Flexovoltage of a MoS₂ nanotube: from potential steps to response coefficients

Rolling a neutral layer into a tube produces a step in electrostatic potential between the inside and the outside. This page derives the step, infers the coefficients of a layer from a set of tube data, and follows the errors of the data into the results.

1. Premises and conventions

The model layer is insulating, neutral and mirror-symmetric about its middle plane. It is rolled into an infinitely long tube whose middle surface has radius R and keeps its length. The curvature is K = 1/R. The coordinate z = r − R points outward and x runs around the circumference, so the bending strain is u_xx = Kz.

The charge density ρ counts nuclei as positive and electrons as negative. It is confined to |z| < w, with w < R, and depends smoothly on K. The atoms relax at each curvature. Densities and potentials are averaged over angle and along the axis. Units are SI, V is the electrostatic potential, and the step is ΔV = V_out − V_in.

2. The potential step

A shell at height z has (1 + Kz) times the area of the middle surface. The charge per unit middle-surface area and per unit z is therefore

n(z) = (1 + Kz) ρ(z) = ρ₀(z) + K ρ₁(z) + O(K²),

where ρ₀ is the ground-state density of the flat layer. Let q(z) be the integral of n from the interior up to z. Gauss's law gives the radial field E:

ε₀ (1 + Kz) E(z) = q(z).   (1)

By neutrality q vanishes on both sides of the wall, so V is constant on each side. Integrating ΔV = −∫E dz by parts gives

ε₀ ΔV = ∫ n(z) [ln(1 + Kz)/K] dz.   (2)

The bracket expands as z − Kz²/2 + O(K²), and the even function ρ₀ has no dipole. To first order in K,

ΔV = K μ2D/ε₀,   μ2D = p − Q/2,   (3)

with p = ∫ z ρ₁ dz and Q = ∫ z² ρ₀ dz. The step thus falls as 1/R. We call p the response part and g = −Q/2 the geometric part. Both have the dimension of charge.

3. The two parts in a supercell

Repeat the layer with period L > 2w. Let P = (1/L) ∫ z n dz be the polarization and Ē the cell average of (1 + Kz)E. The coefficient μ_zz,xx is defined as the polarization per unit strain gradient ∂u_xx/∂z = K at Ē = 0. With ε_zz the static dielectric constant of the supercell, linear response reads

P = μ_zz,xx K + ε₀ (ε_zz − 1) Ē.

For the isolated wall, averaging (1) over the cell gives ε₀Ē = −P. Hence P = μ_zz,xx K/ε_zz. Since LP = Kp,

μ2D = L μ_zz,xx/ε_zz − Q/2.   (4)

The geometric part follows from the flat layer. Multiply Poisson's equation ε₀V″ = −ρ₀ by z² and integrate by parts twice, with V measured from the vacuum level. This gives 2ε₀ ∫V dz = −Q, or

g = ε₀ L V̄,   (5)

where V̄ is the cell average of V.

For ε_zz, let a flat layer in a displacement field D acquire the dipole ℓD per area, which defines a length ℓ. Then ε₀Ē = D − ℓD/L, so

1/ε_zz = 1 − ℓ/L,   p = (L − ℓ) μ_zz,xx.   (6)

A layer of rigid, neutral, spherical atoms checks the sign in (3). A charge element at height z and tangential distance x from its atom's centre lies, after bending, at r − R = z + Kx²/2 + O(K²). So p is half the second moment of the charge along x, per area. Neutrality and spherical symmetry make that moment equal to Q. Thus p = Q/2, and such atoms produce no step.

4. The problem

The following data are made for the exercise and rounded as the output of a calculation on single-wall MoS₂ tubes would be. Everything inferred from them belongs to the model.

R (nm)    ΔV (mV)
1.5       −268
2.0       −192
2.5       −146
3.0       −123
4.0       −88
6.0       −60

Each step has a standard error s = 2 mV. The flat layer, in a cell of height L = 2.5 nm, has V̄ = 3.21 V with standard error σ(V̄) = 0.01 V. All errors are independent and have zero mean.

For ℓ we use two compiled values for bulk 2H-MoS₂: the lattice constant c = 12.294 Å (listed in arXiv:1605.07067) and the static dielectric constant along c, ε_c = 6.28 (Pike 2018). We assume that the bulk is a stack of period c/2 whose layers have the same ℓ as the isolated one, and assign to ℓ an assumed standard error of 0.02 nm.

Find μ2D, Q, p and μ_zz,xx, with their errors.

5. Inversion

The reflection z → −z reverses K and exchanges the two sides of the wall. The step is therefore odd in K and has no K² term. The fit model keeps the first two odd powers:

ΔV = φK + βK³,   φ = μ2D/ε₀.   (7)

Define Sₘ = Σ Kᵢᵐ, Tₘ = Σ Kᵢᵐ ΔVᵢ and N = S₂S₆ − S₄², with sums over the six tubes. Minimizing the sum of squared residuals gives S₂φ + S₄β = T₁ and S₄φ + S₆β = T₃, so

φ = (S₆T₁ − S₄T₃)/N,   β = (S₂T₃ − S₄T₁)/N.   (8)

The data give

S₂ = 1.0558 nm⁻², S₄ = 0.30265 nm⁻⁴, S₆ = 0.10915 nm⁻⁶,
T₁ = −406.07 mV nm⁻¹, T₃ = −118.96 mV nm⁻³,

and from these φ = -351.8 mV nm and β = -114 mV nm³. Both are negative: the interior lies at the higher potential. The squared residuals sum to 3.4 s², against an expectation of 4s² for six data and two parameters.

Applying (6) to the bulk gives ℓ = (c/2)(1 − 1/ε_c) = 0.517 nm, and so ε_zz = 1.26 for the supercell. The remaining unknowns follow from (4) to (7):

Q = −2ε₀LV̄,   p = ε₀(φ − LV̄),   μ_zz,xx = p/(L − ℓ).   (9)

6. How the errors carry through

By (8), φ = Σ aᵢ ΔVᵢ with weights aᵢ = (S₆Kᵢ − S₄Kᵢ³)/N. Independence of the errors gives σ²(φ) = s² Σ aᵢ², and the sum reduces to S₆/N. Treating β in the same way,

σ²(φ) = s²S₆/N,   σ²(β) = s²S₂/N,   cov(φ, β) = −s²S₄/N.

Here σ(φ) = 4.3 mV nm and σ(β) = 13 mV nm³, with a correlation coefficient of -0.89. Linearizing (9) in the independent errors of φ, V̄ and ℓ gives

σ(Q) = 2ε₀L σ(V̄),
σ²(p) = ε₀² [σ²(φ) + L²σ²(V̄)],
[σ(μ_zz,xx)/μ_zz,xx]² = [σ(p)/p]² + [σ(ℓ)/(L − ℓ)]².

With e the elementary charge, the solution is

μ2D = (-0.01944 ± 0.00024) e
Q = (-0.8870 ± 0.0028) e
g = (0.4435 ± 0.0014) e
p = (-0.4629 ± 0.0014) e
μ_zz,xx = (−3.74 × 10⁻¹¹ ± 4 × 10⁻¹³) C/m

The relative error of μ_zz,xx combines 0.30 % from p with 1.0 % from ℓ, so the assumed error of ℓ is the larger contribution. By (6), this coefficient refers to the stated cell height, while p and μ2D do not depend on L.

7. Two systematic errors

Dropping the cubic term. A fit to a pure 1/R law returns T₁/S₂, which by the first normal equation equals φ + βS₄/S₂. The slope shifts by -32.8 mV nm, or 7.6 times σ(φ).

The plot below shows the six data as RΔV against K², so that the fit (7) becomes a straight line with intercept φ and slope β. The pure 1/R law is the horizontal line at T₁/S₂ = -384.6 mV nm, which misses the trend of the points and lies below the intercept φ = -351.8 mV nm. Each point has the standard error sR, which grows from 3 mV nm for the narrowest tube, on the right, to 12 mV nm for the widest, on the left.

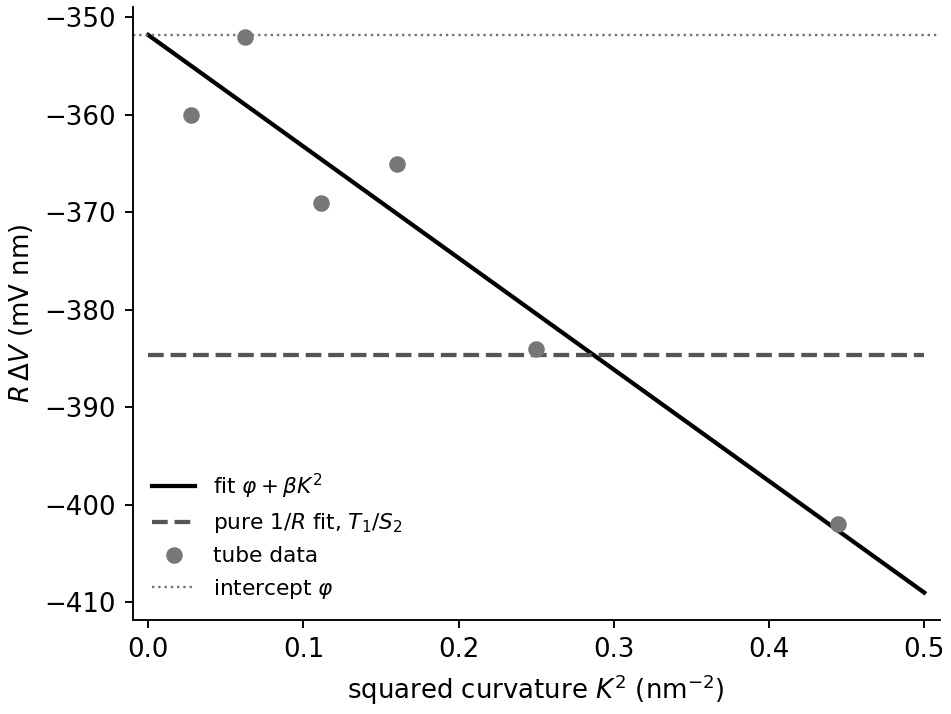

Misplacing the middle surface. Suppose each listed radius exceeds the true one by δ. To first order in δ the true curvature is K + δK², and the steps contain the extra term δ(φK² + 3βK⁴). Applying the weights aᵢ gives the shift

δφ = δ [φ(S₆S₃ − S₄S₅) + 3β(S₆S₅ − S₄S₇)]/N.

An assumed δ = 0.02 nm gives δφ = −1.2 mV nm, smaller in magnitude than σ(φ).

8. The cancellation between the parts

The inferred |μ2D| is less than a twentieth of either |p| or g. The two parts share the error of V̄ with opposite signs, so cov(p, g) = −ε₀²L²σ²(V̄), a correlation coefficient of -0.986. In the sum p + g this shared error cancels, leaving σ(μ2D) = ε₀σ(φ), or 1.2 % of |μ2D|.

If p and g are instead obtained independently, each with relative error η, and added as in (4), then

σ(μ2D)/|μ2D| = η √(p² + g²)/|μ2D| = 33.0 η.

To match the precision of the six tubes by that route, each part must be known to 0.037 %.